# Thickness spread in powder ALD: between particles or on one particle?

When a rotary drum exposes each particle at random, the particles leave with different coating thicknesses. Reading this spread as roughness on each particle gives the right mean thickness, but the wrong uniformity and the wrong yield. The calculation marked as wrong below makes this slip for Al₂O₃ on silica powder.

## Model and notation

The coating process is defined by four premises.

1. The powder consists of identical, smooth silica spheres. Thickness is measured normal to the silica surface.
2. In each of $N$ cycles a particle is either exposed or missed. An exposed particle receives both half-reactions to saturation and gains a thickness $g$ of Al₂O₃ over its whole surface. A missed particle is unchanged.
3. Exposure has the same probability $p$, with $0<p<1$, for every particle and cycle. Exposures are independent from cycle to cycle and from particle to particle.
4. The increment $g$ is the same at every exposure, including the first one on bare silica.

To describe the film on one particle, divide its surface into $M\ge 2$ patches of equal area, with thicknesses $h_1,\dots,h_M$. The particle's mean thickness $H$ and its roughness $w$ are defined by

$$
H=\frac1M\sum_{j=1}^{M}h_j,\qquad w^2=\frac1M\sum_{j=1}^{M}(h_j-H)^2. \tag{1}
$$

The expectation $\mathrm E$ refers to a particle drawn at random from the batch, so a probability is an expected number fraction of particles. The batch has mean thickness $\mu=\mathrm E[H]$, and two different measures of nonuniformity:

- The **particle-to-particle spread** is $\sigma_H=\sqrt{\operatorname{Var}H}$, with relative value $r=\sigma_H/\mu$.
- The **roughness on one particle** is $w_{\rm rms}=\sqrt{\mathrm E[w^2]}$.

The worked example uses an assumed increment $g$ = 0.1 nm, an assumed exposure probability $p$ = 0.8 and an assumed division into $M$ = 10000 patches. All numerical results belong to this model.

The specification asks that a particle's mean thickness be at least $m$ = 35 increments, that is $h_{\min}=mg$ = 3.5 nm. At most 0.1 % of the particles may fall short. The question is whether a recipe of $N$ = 45 cycles meets it.

## The wrong attempt

**This attempt is wrong. One of its five lines is faulty, and its conclusion must not be used.**

**Line 1.** Pick one patch. Let $X_n$ be 1 if it is coated in cycle $n$ and 0 otherwise. Since $\mathrm E[X_n]=p$,

$$
h_j=g\sum_{n=1}^{N}X_n,\qquad \mathrm E[h_j]=Npg.
$$

Every patch has this expectation, so $\mu=Npg$ = 3.60 nm.

**Line 2.** Because $X_n^2=X_n$, the variance of $X_n$ is $p-p^2$. Variances of independent cycles add, so the variance of the patch thickness is

$$
s^2=\operatorname{Var}h_j=Np(1-p)\,g^2, \tag{2}
$$

which gives $s$ = 0.268 nm.

**Line 3.** This scatter is the roughness of the coating: the $M$ patches on one particle are $M$ independent samples of the thickness distribution. Their expected variance about their own average is then

$$
w_{\rm rms}^2=s^2\left(1-\frac1M\right)\qquad\text{(wrong)},
$$

so the film has a roughness of 0.268 nm.

**Line 4.** The thickness $H$ is an average of $M$ independent samples, so the roughness averages out:

$$
\sigma_H=\frac{s}{\sqrt M},\qquad r=\sqrt{\frac{1-p}{pNM}}\qquad\text{(wrong)}.
$$

This gives $\sigma_H$ = 0.00268 nm and $r$ = 0.0745 %.

**Line 5.** Chebyshev's inequality states that a variable with finite variance departs from its mean by $\delta>0$ or more with probability at most its variance divided by $\delta^2$. With $\delta=\mu-h_{\min}$ = 0.100 nm, the fraction of particles below specification obeys

$$
\Pr(H<h_{\min})\le\frac{\sigma_H^2}{(\mu-h_{\min})^2}.
$$

Inserting the spread from Line 4 gives at most 0.072 %, which is within the allowance.

**Wrong conclusion:** the particles are rough but nearly identical in mean thickness, and 45 cycles are enough.

## The symptom

**The answer depends on a bookkeeping choice.** The patch count $M$ appears in none of the four premises. It describes how the surface was divided for the calculation, and changing it changes nothing in the drum. Yet Line 4 predicts a relative spread of 0.745 % for $M$ = 100, and of 0.00745 % for $M$ = 1000000. As $M\to\infty$ it predicts identical particles, however often they are missed.

**The answer fails for a single cycle.** For $N=1$ the batch can be described directly from premise 2. A fraction $p$ of the particles carries a uniform film of thickness $g$, and a fraction $1-p$ is bare. Neither kind has any roughness. The mean is $pg$ and the variance between particles is $pg^2-p^2g^2$, so

$$
r=\sqrt{\frac{1-p}{p}},\qquad w_{\rm rms}=0\qquad(N=1).
$$

In the example this is a spread of 50 %. For the same single cycle the attempt gives a spread of 0.500 % and a roughness of 0.0400 nm. It also puts the fraction of completely bare particles at $(1-p)^M$, where the premises require $1-p$.

A check of the mean thickness does not expose the mistake, because Line 1 uses no relation between different patches. A histogram of thickness readings, one from each of many particles, does not expose it either. That histogram samples the distribution of a single $h_j$, which the attempt has right.

## The faulty line

**Line 3 is the faulty line.** The variance in equation (2) describes how the thickness at one chosen patch varies from one exposure history to another. Different histories belong to different particles. Line 3 treats them as belonging to different places on the same particle, and thereby gives each patch its own random exposures. Lines 4 and 5 inherit this error.

The missing quantity is the covariance between two patches of one particle. Let every patch have mean $\mu$ and variance $s^2$, and let every pair $i\ne j$ have covariance $C=\operatorname{Cov}(h_i,h_j)$. The variance of the average in equation (1) contains $M$ diagonal terms and $M(M-1)$ off-diagonal terms:

$$
\sigma_H^2=\frac{Ms^2+M(M-1)\,C}{M^2}=C+\frac{s^2-C}{M}. \tag{3}
$$

Averaging over the surface divides the unshared part $s^2-C$ by $M$. It leaves the shared part $C$ unchanged.

For the roughness, write $h_j-H=(h_j-\mu)-(H-\mu)$ in equation (1) and expand the square:

$$
w^2=\frac1M\sum_{j=1}^{M}(h_j-\mu)^2-(H-\mu)^2.
$$

Taking expectations gives $w_{\rm rms}^2=s^2-\sigma_H^2$. With equation (3),

$$
w_{\rm rms}^2=(s^2-C)\left(1-\frac1M\right),\qquad w_{\rm rms}^2+\sigma_H^2=s^2. \tag{4}
$$

The single-patch variance is thus a fixed total, shared between roughness and particle-to-particle spread. Lines 1 and 2 determine the total, and the covariance determines the shares. Setting $C=0$ in equations (3) and (4) reproduces Lines 3 and 4.

## The mended derivation

### One exposure history for each particle

By premise 2, the indicator $X_n$ belongs to the whole particle. All its patches have the same thickness,

$$
h_j=gK\quad\text{for every } j,\qquad K=\sum_{n=1}^{N}X_n,
$$

where $K$ is the number of cycles in which that particle was exposed. The covariance of two patches is therefore

$$
C=g^2\operatorname{Var}K=Np(1-p)\,g^2=s^2.
$$

Putting $C=s^2$ into equations (3) and (4) gives $\sigma_H=s$ and $w_{\rm rms}=0$. The mended result is

$$
\boxed{\;\mu=Npg,\qquad \sigma_H=g\sqrt{Np(1-p)},\qquad r=\sqrt{\frac{1-p}{pN}}\;} \tag{5}
$$

It holds under premises 1 to 4. Each particle carries a film of uniform thickness, and that thickness differs from particle to particle. The patch count has dropped out, and $N=1$ returns the single-cycle result, so both symptoms are gone.

Eliminating $N$ with $\mu=Npg$ gives $r^2=(1-p)\,g/\mu$. At a fixed increment and a fixed mean thickness, halving the relative spread requires cutting the miss probability $1-p$ to one quarter.

### The fraction below specification

A particular history with $k$ exposures has probability $p^k(1-p)^{N-k}$, and there are $\binom Nk$ such histories. The count $K$ is therefore binomial. A particle falls short when $K<m$, so for $N\ge m$ the failing fraction is

$$
F_N=\sum_{k=0}^{m-1}\binom Nk p^k(1-p)^{N-k}. \tag{6}
$$

An added cycle cannot lower any particle's $K$, so $F_N$ cannot increase with $N$. The shortest acceptable recipe is the first $N$ at which $F_N$ is within the allowance.

### What would produce roughness

By equation (4), roughness requires $C<s^2$, which means some randomness that the patches do not share. To include it, relax premise 2: on an exposed particle, let each patch grow by $g$ with probability $q$, independently of the other patches, the other cycles and the exposures. Now $M$ is a physical parameter, the number of independently reacting patches.

In one cycle a given patch grows with probability $pq$, and two given patches both grow with probability $pq^2$. Their growth indicators have covariance $pq^2-(pq)^2=p(1-p)q^2$. Adding the independent cycles gives

$$
\mu=Npqg,\qquad s^2=Ng^2pq(1-pq),\qquad C=Ng^2p(1-p)q^2.
$$

The unshared part is $s^2-C=Ng^2pq(1-q)$, and equations (3) and (4) become

$$
\sigma_H^2=Ng^2\left[p(1-p)q^2+\frac{pq(1-q)}{M}\right],\qquad
w_{\rm rms}^2=Ng^2pq(1-q)\left(1-\frac1M\right). \tag{7}
$$

For $q=1$ this reduces to equation (5) with zero roughness. An assumed $q$ = 0.95, with the other inputs unchanged, gives a spread of 0.255 nm between particles and a roughness of 0.131 nm.

Taking $p\to1$ in equation (7), and then renaming $q$ as $p$, reproduces the wrong attempt. The attempt therefore solves a different problem, in which every particle is exposed in every cycle and individual patches fail to react.

Two readings on the same particle separate the two problems, because

$$
\mathrm E\left[(h_i-h_j)^2\right]=2(s^2-C)\qquad(i\ne j).
$$

The attempt predicts a root-mean-square difference of 0.379 nm between two patches of one particle. Whole-particle exposure predicts zero there, and gives that same 0.379 nm between patches on two different particles.

## The size of the error

The table compares the two calculations for the original drum model, with $q=1$ and 45 cycles.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Mean thickness $\mu$ | 3.60 nm | 3.60 nm |
| Roughness $w_{\rm rms}$ | 0.268 nm | 0 |
| Particle-to-particle spread $\sigma_H$ | 0.00268 nm | 0.268 nm |
| Relative spread $r$ | 0.0745 % | 7.45 % |
| Particles with $H<h_{\min}$ | at most 0.072 % | 28.0 % |
| Specification met | yes | no |

The attempt understates the spread between particles by the factor $\sqrt M$, here 100. The margin $\mu-h_{\min}$ appears to be 37.3 standard deviations wide, but it is 0.373 standard deviations wide. By equation (6), the failing fraction is 280 times the allowance.

If the specification is instead applied to the thinnest patch of each particle, the slip errs in the opposite direction. In both calculations a given patch is below $h_{\min}$ with probability $F_N$. The attempt scatters these thin patches independently over all particles, so a particle passes with probability $(1-F_N)^M$, a number whose base-ten logarithm is -1424. In the mended model the thin patches make up whole particles, and the remaining 72.0 % of the particles have no thin patch at all.

The recipe follows from evaluating equation (6) at increasing $N$. The failing fraction is 0.142 % at 55 cycles, still above the allowance, and 0.0708 % at 56 cycles, within it. The model drum therefore needs 56 cycles and a mean thickness of 4.48 nm, which is 24 % more cycles than the wrong attempt accepts.

The number of cycles $N$ is varied in the plot, which compares the failing fraction $F_N$, interpolated between whole cycles, with the bound from Line 5 at fixed $p$ = 0.8, $m$ = 35 and $M$ = 10000. The supposed upper bound lies below $F_N$ over the whole range shown and is already within the allowance of 0.1 % at 45 cycles. The mended result first meets the allowance at 56 cycles.

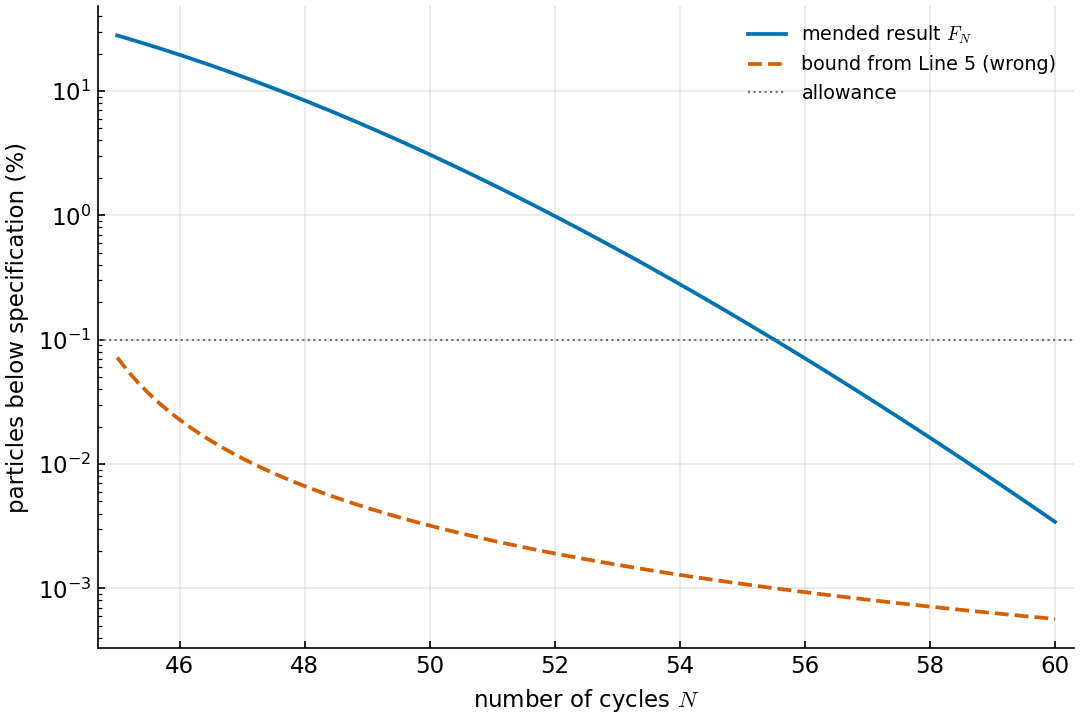

